# What shapes a pit in (110) silicon?

Alkaline etchants barely attack silicon's {111} planes. Treat these planes as unetchable, and geometry alone fixes the pit. Two {111} families stand vertically along the mask edges. Two others slope inwards from the acute corners, shrinking the floor.

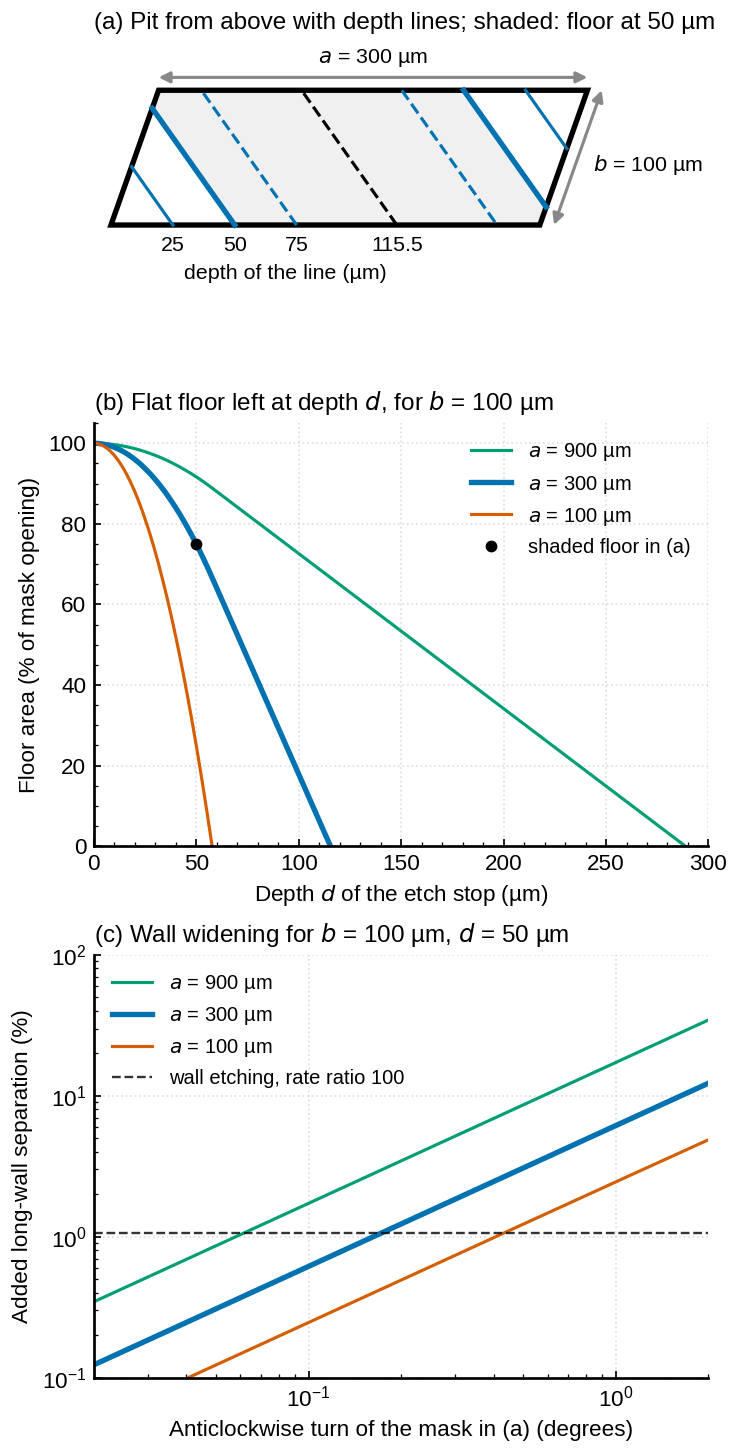

## Sloping facets shrink the floor

In (a), the depth lines lengthen from 25 to 50 µm. Each cuts off a triangle whose height and base both grow with depth $d$, so the lost area grows as $d^2$, and the curves in (b) start flat. Once the lines span both long walls, their length stays fixed. Further loss is linear: the blue and teal curves run straight. The black point marks 75% left at 50 µm.

## Wall etching and mask turning

Now let the walls etch, at an assumed 1/100 of the floor's rate. Over 50 µm of depth each retreats 0.5 µm, adding 1 µm to a 94 µm separation, about 1%: the dashed line in (c).

Turning the mask by $\delta$ makes its long edge, of length $a$, span $a\sin\delta$ across the walls. For $a=300$ µm, 1° adds about 6%, against the 25% of floor lost to facets. For $a=900$ µm the order reverses: 17% against 8%. On the blue line, wall etching outweighs turning only below about 0.17°.